\section*{The improved self-consistent phonon free energy}

The aim is to express the free energy of a strongly anharmonic crystal through a harmonic reference that is fitted to the crystal, and then to add the leading term that this fit leaves out. Cover the lines after each \emph{Predict} until you have written your own answer.

\subsection*{1. Premises and conventions}

A monatomic periodic crystal with atomic mass $M$ has the Hamiltonian
\begin{equation}
H=\sum_a \frac{p_a^2}{2M}+V(u).
\end{equation}
The index $a$ stands for an atom and a Cartesian direction, $u_a$ is the displacement from a mean position, and repeated Latin indices are summed. The centre of mass is held fixed, so uniform translations are not among the coordinates. The potential $V$ is smooth, and its Gaussian averages exist. The volume and the temperature $T$ are fixed, and $\beta=1/(k_BT)$.

The reference is the harmonic Hamiltonian
\begin{equation}
H_0=\sum_a \frac{p_a^2}{2M}+\frac12\Phi_{ab}u_au_b ,
\end{equation}
with $\Phi$ symmetric and positive definite on the allowed displacements. Angle brackets denote the thermal average with $H_0$. The reference has free energy $F_0$ and displacement covariance $\Psi_{ab}=\langle u_au_b\rangle$. The perturbation is
\begin{equation}
\delta V=V-\frac12\Phi_{ab}u_au_b .
\end{equation}

\subsection*{2. Choosing the reference}

To first order in $\delta V$ the free energy is
\begin{equation}
F_1=F_0+\langle V\rangle-\frac12\Phi_{ab}\Psi_{ab}.
\end{equation}
The reference is chosen to make $F_1$ stationary.

\paragraph{Predict.} How does $\langle V\rangle$ change when the covariance changes by $\delta\Psi$?

\medskip
Write $V$ as a superposition of plane waves $e^{ik\cdot u}$. In the Gaussian reference state
\begin{equation}
\langle e^{ik\cdot u}\rangle=e^{-\frac12 k_a\Psi_{ab}k_b}.
\end{equation}
A change $\delta\Psi$ multiplies this average by $1-\frac12k_ak_b\,\delta\Psi_{ab}$ to first order. Since $-k_ak_b$ is what two derivatives of the plane wave produce,
\begin{equation}
\delta\langle V\rangle=\frac12\langle\partial_a\partial_bV\rangle\,\delta\Psi_{ab}.
\end{equation}
The Hellmann--Feynman theorem gives $\delta F_0=\frac12\Psi_{ab}\,\delta\Phi_{ab}$. This cancels one of the two parts of $\delta(\frac12\Phi_{ab}\Psi_{ab})$, and what remains is
\begin{equation}
\delta F_1=\frac12\left(\langle\partial_a\partial_bV\rangle-\Phi_{ab}\right)\delta\Psi_{ab}.
\end{equation}
Hence $F_1$ is stationary if
\begin{equation}
\Phi_{ab}=\langle\partial_a\partial_bV\rangle .
\label{eq:sc}
\end{equation}
The right side depends on $\Phi$ through $\Psi$, so this is a self-consistency condition. The mean positions are chosen in the same way. Shifting them changes $F_1$ by $\langle\partial_aV\rangle$ per unit shift, so they satisfy
\begin{equation}
\langle\partial_aV\rangle=0 .
\label{eq:force}
\end{equation}

\subsection*{3. The second cumulant}

Define $A(\tau)=e^{\tau H_0}Ae^{-\tau H_0}$, where $\tau$ has the dimension of an inverse energy. The partition function is
\begin{equation}
Z=Z_0\left\langle \mathcal T\exp\left(-\int_0^\beta d\tau\,\delta V(\tau)\right)\right\rangle ,
\end{equation}
where $\mathcal T$ places larger $\tau$ to the left. Expand $\ln Z$ to second order in $\delta V$:
\begin{equation}
\ln\frac{Z}{Z_0}\approx-\beta\langle\delta V\rangle+\frac12\int_0^\beta\! d\tau_1\int_0^\beta\! d\tau_2\,\langle\mathcal T\,\delta V(\tau_1)\delta V(\tau_2)\rangle_c .
\end{equation}
The subscript $c$ means that $\langle\delta V\rangle^2$ is subtracted. Let
\begin{equation}
C(\tau)=\langle\delta V(\tau)\delta V(0)\rangle_c .
\end{equation}
The integrand depends on $s=|\tau_1-\tau_2|$ alone, and the double integral becomes $2\int_0^\beta(\beta-s)C(s)\,ds$. Cyclic invariance of the trace gives $C(s)=C(\beta-s)$, so the weight $\beta-s$ may be replaced by its symmetric part $\beta/2$. The double integral is therefore $\beta\int_0^\beta C(s)\,ds$. With $F=-\beta^{-1}\ln Z$,
\begin{equation}
F\approx F_1-\frac12\int_0^\beta d\tau\,C(\tau).
\label{eq:second}
\end{equation}

\subsection*{4. What self-consistency removes}

\paragraph{Predict.} If $\delta V$ is sorted by the number of phonon lines that join its two copies, which numbers of lines disappear?

\medskip
Define the displacement correlation
\begin{equation}
D_{ab}(\tau)=\langle u_a(\tau)u_b(0)\rangle ,\qquad D_{ab}(0)=\Psi_{ab}.
\end{equation}
The operators $u_a(\tau)$ are linear in the coordinates and momenta. For two such linear operators $A$ and $B$ in a harmonic thermal state, Bloch's identity reads $\langle e^Ae^B\rangle=\exp(\frac12\langle A^2\rangle+\langle AB\rangle+\frac12\langle B^2\rangle)$. It gives
\begin{equation}
\langle e^{ik\cdot u(\tau)}e^{iq\cdot u(0)}\rangle
=\langle e^{ik\cdot u}\rangle\langle e^{iq\cdot u}\rangle\,e^{-k_aD_{ab}(\tau)q_b}.
\end{equation}
Expand the last exponential. Each factor $-k_aq_b=(ik_a)(iq_b)$ puts one derivative on each plane wave. Superposing the waves yields
\begin{equation}
C(\tau)=\sum_{n\ge1}\frac1{n!}\langle\partial_{a_1}\!\cdots\partial_{a_n}\delta V\rangle
\langle\partial_{b_1}\!\cdots\partial_{b_n}\delta V\rangle
D_{a_1b_1}(\tau)\cdots D_{a_nb_n}(\tau).
\label{eq:lines}
\end{equation}
The term $n=0$ is the product of averages that the cumulant subtracts. The quadratic polynomial in $\delta V$ is covered as well, because polynomials follow from plane waves by differentiation with respect to $k$ at $k=0$.

Now inspect the terms in order.
\begin{itemize}
\item For $n=1$ the coefficient is $\langle\partial_aV\rangle-\Phi_{ab}\langle u_b\rangle$. The first part vanishes by (\ref{eq:force}), the second because $\langle u_b\rangle=0$.
\item For $n=2$ it is $\langle\partial_a\partial_bV\rangle-\Phi_{ab}$, which vanishes by (\ref{eq:sc}).
\item For $n=3$ the quadratic polynomial contributes nothing, and the coefficient is the smeared cubic force constant
\begin{equation}
\Phi^{(3)}_{abc}=\langle\partial_a\partial_b\partial_cV\rangle .
\end{equation}
\end{itemize}
The first surviving term thus has three lines. The improved self-consistent approximation is defined by keeping this term and dropping $n\ge4$, with the reference still fixed by (\ref{eq:sc}) and (\ref{eq:force}). Inserting $n=3$ into (\ref{eq:second}) gives $F_{\rm ISC}=F_1+\Delta F_3$ with
\begin{equation}
\Delta F_3=-\frac1{12}\,\Phi^{(3)}_{abc}\Phi^{(3)}_{def}\int_0^\beta d\tau\,D_{ad}(\tau)D_{be}(\tau)D_{cf}(\tau).
\label{eq:tau}
\end{equation}
The factor is the product of $1/2$ from the second cumulant and $1/3!$ from the three lines.

\subsection*{5. Normal coordinates and the classical limit}

Let real orthonormal vectors $e_\lambda$ diagonalise $\Phi$ with eigenvalues $M\omega_\lambda^2$, and write $u_a=\sum_\lambda e_{a\lambda}Q_\lambda$. In terms of ladder operators
\begin{equation}
Q_\lambda(\tau)=\sqrt{\frac{\hbar}{2M\omega_\lambda}}\left(a_\lambda e^{-\hbar\omega_\lambda\tau}+a_\lambda^\dagger e^{\hbar\omega_\lambda\tau}\right).
\end{equation}
With the Bose factor $n_\lambda=1/(e^{\beta\hbar\omega_\lambda}-1)$, the correlation is diagonal in $\lambda$:
\begin{equation}
D_\lambda(\tau)=\frac{\hbar}{2M\omega_\lambda}\left[(n_\lambda+1)e^{-\hbar\omega_\lambda\tau}+n_\lambda e^{\hbar\omega_\lambda\tau}\right].
\label{eq:D}
\end{equation}

\paragraph{Predict.} What sign does $\Delta F_3$ have?

\medskip
Every $D_\lambda(\tau)$ is positive. In normal coordinates the integrand of (\ref{eq:tau}) is a sum of squares $(\Phi^{(3)}_{123})^2$ with positive weights. Therefore $\Delta F_3\le0$, with equality if all smeared cubic constants vanish.

Equation (\ref{eq:D}) can also be written as
\begin{equation}
\frac{D_\lambda(\tau)}{\Psi_\lambda}=\frac{\cosh[\hbar\omega_\lambda(\beta/2-\tau)]}{\cosh(\beta\hbar\omega_\lambda/2)},\qquad
\Psi_\lambda=\frac{\hbar}{2M\omega_\lambda}\coth\frac{\beta\hbar\omega_\lambda}{2}.
\label{eq:ratio}
\end{equation}
For $0\le\tau\le\beta$ this ratio is at most one, and it tends to one when $\beta\hbar\omega_\lambda\to0$. In that limit the integral in (\ref{eq:tau}) contributes a factor $\beta$, and
\begin{equation}
\Delta F_3^{\rm cl}=-\frac{\beta}{12}\,\Phi^{(3)}_{abc}\Phi^{(3)}_{def}\Psi_{ad}\Psi_{be}\Psi_{cf}.
\label{eq:classical}
\end{equation}

\subsection*{6. The quantum form}

Three factors (\ref{eq:D}) multiply out to eight exponentials.

\paragraph{Predict.} Which frequency combinations can appear as denominators after integration over $\tau$?

\medskip
Take first the exponential that decays in all three modes. Because $(n_\lambda+1)e^{-\beta\hbar\omega_\lambda}=n_\lambda$, its integral is
\begin{equation}
\frac{(n_1+1)(n_2+1)(n_3+1)-n_1n_2n_3}{\hbar(\omega_1+\omega_2+\omega_3)} .
\end{equation}
The exponential that grows in all three modes gives the same value. Next take decay in modes 1 and 2 with growth in mode 3:
\begin{equation}
\frac{(n_1+1)(n_2+1)n_3-n_1n_2(n_3+1)}{\hbar(\omega_1+\omega_2-\omega_3)} .
\end{equation}
Reversing all three signs again gives the same value. The remaining four exponentials follow by letting mode 1 or mode 2 take the special role of mode 3. Multiplying out the numerators gives
\begin{align}
N_+&=1+n_1+n_2+n_3+n_1n_2+n_2n_3+n_3n_1,\\
N_-&=n_3(n_1+n_2+1)-n_1n_2 .
\end{align}
The sum over modes treats the three labels alike, so the three difference terms contribute equally. The prefactors combine to $\frac1{12}\cdot\frac{\hbar^3}{8M^3}\cdot\frac2\hbar=\frac{\hbar^2}{48M^3}$, and
\begin{equation}
\boxed{\Delta F_3=-\frac{\hbar^2}{48M^3}\sum_{123}\frac{\left(\Phi^{(3)}_{123}\right)^2}{\omega_1\omega_2\omega_3}
\left[\frac{N_+}{\omega_1+\omega_2+\omega_3}+3\frac{N_-}{\omega_1+\omega_2-\omega_3}\right]}
\label{eq:quantum}
\end{equation}

\paragraph{Predict.} Does the second term diverge when $\omega_3=\omega_1+\omega_2$?

\medskip
It does not. Its numerator is
\begin{equation}
N_-=(n_1+1)(n_2+1)n_3\left[1-e^{-\beta\hbar(\omega_1+\omega_2-\omega_3)}\right],
\end{equation}
which vanishes together with the denominator. The quotient $N_-/(\omega_1+\omega_2-\omega_3)$ tends to $\beta\hbar(n_1+1)(n_2+1)n_3$.

\subsection*{7. Illustration: a model bcc metal}

The model energy consists of a volume term, constant here, and a pair interaction, the form given by second-order pseudopotential theory. The interaction is assumed to be
\begin{equation}
\varphi(r)=A\,e^{-r^2/(2s^2)}
\end{equation}
between first and second neighbours, and zero beyond. The assumed parameters are $A=$ 50 eV, $s=$ 0.8 \AA, cubic lattice constant $a=$ 3 \AA\ and atomic mass $M=$ 50 amu. The temperature is 300 K.

The motion is restricted by assumption to a periodic cell of three atoms, one on each of three successive (111) planes, moving along [111]. All periodic images move with their atom. The plane spacing is $d=a/(2\sqrt3)=$ 0.866 \AA.

Along [111] an atom has three first neighbours at height $+d$ and three second neighbours at $+2d$, with mirror counts below. All twelve have squared lateral distance $8d^2$. The two remaining first neighbours, at $\pm3d$, are images of the atom itself and add a constant. Let $x_i=u_{i+1}-u_i$ with cyclic labels, so that $x_1+x_2+x_3=0$. A second-neighbour height is then $2d+x_i+x_{i+1}=2d-x_{i+2}$, and apart from the constant
\begin{equation}
V=\sum_{i=1}^3W(x_i),\qquad W(x)=3\left[f(d+x)+f(2d-x)\right],
\end{equation}
where $f(z)=f_0e^{-z^2/(2s^2)}$ and $f_0=Ae^{-4d^2/s^2}$.

\paragraph{Predict.} How many distinct frequencies does the cell have?

\medskip
With the centre of mass fixed, two orthonormal coordinates $Q_1,Q_2$ remain. They can be chosen such that
\begin{equation}
\sum_ix_i^2=3(Q_1^2+Q_2^2),\qquad
\sum_ix_i^3=\frac{3}{\sqrt2}\left(Q_1^3-3Q_1Q_2^2\right).
\end{equation}
The two modes share one frequency $\Omega$ and one variance $\Psi$, and $\langle x_i^2\rangle=2\Psi$. Condition (\ref{eq:force}) holds because the three equal averages $\langle W'\rangle$ multiply $x_1+x_2+x_3=0$.

Smearing $f$ with variance $2\Psi$ gives
\begin{equation}
\bar f(z)=f_0\frac{s}{\sqrt B}\,e^{-z^2/(2B)},\qquad B=s^2+2\Psi .
\end{equation}
The smeared second and third derivatives of $W$ at the mean positions are
\begin{equation}
K=3\left[\bar f''(d)+\bar f''(2d)\right],\qquad
G=3\left[\bar f'''(d)-\bar f'''(2d)\right],
\end{equation}
with $\bar f''=(z^2/B^2-1/B)\bar f$ and $\bar f'''=(3z/B^2-z^3/B^3)\bar f$. Self-consistency requires
\begin{equation}
\frac{M\Omega^2}{3}=K,\qquad \Psi=\frac{\hbar}{2M\Omega}\coth\frac{\beta\hbar\Omega}{2}.
\end{equation}
A numerical solution has $\Psi=$ 0.00970 \AA$^2$, $\hbar\Omega=$ 15.1 meV and $G=$ 3.72 eV/\AA$^3$. Without smearing, the same formulas give 15.6 meV and 3.92 eV/\AA$^3$. Smearing lowers both the frequency and the cubic constant in this model.

The cubic energy $\frac G6\sum_ix_i^3$ has $\Phi^{(3)}_{111}=\frac{3}{\sqrt2}G$ and $\Phi^{(3)}_{122}=-\frac{3}{\sqrt2}G$. The second value occurs in three index orders, so the squares sum to $18G^2$. With equal frequencies and $n=1/(e^{\beta\hbar\Omega}-1)$, equation (\ref{eq:quantum}) reduces to
\begin{equation}
\Delta F_3=-\frac{\hbar^2G^2}{8M^3\Omega^4}\left(12n^2+12n+1\right).
\end{equation}
Its value is -0.675 meV per three-atom cell. The classical expression (\ref{eq:classical}), evaluated with the same $\Psi$ and $G$, is $-\frac32\beta G^2\Psi^3=$ -0.733 meV. Its larger magnitude agrees with the ratio (\ref{eq:ratio}) being at most one.

Towards low temperature the classical curve turns steeply downwards, while the quantum curve levels off close to zero. Both show the cubic term $\Delta F_3$ per cell against temperature, with $\Psi$, $\Omega$ and $G$ solved self-consistently at each $T$ and with $A=$ 50 eV, $s=$ 0.8 \AA, $a=$ 3 \AA\ and $M=$ 50 amu held fixed.

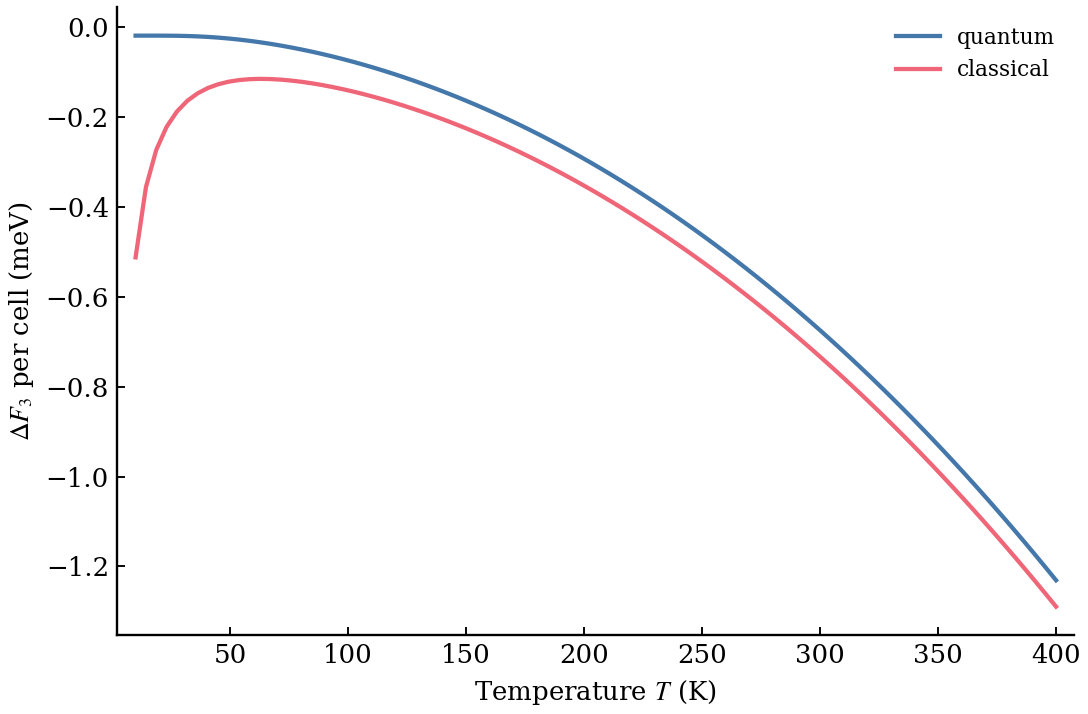

Measured from the static lattice energy, the first-order free energy is
\begin{equation}
F_1=\hbar\Omega+2k_BT\ln\left(1-e^{-\beta\hbar\Omega}\right)+3\left[\langle W\rangle-W(0)\right]-M\Omega^2\Psi ,
\end{equation}
where $\langle W\rangle=3[\bar f(d)+\bar f(2d)]$. It equals -26.116 meV per cell. Adding the cubic term gives the improved self-consistent free energy of the model, $F_{\rm ISC}=$ -26.791 meV per cell.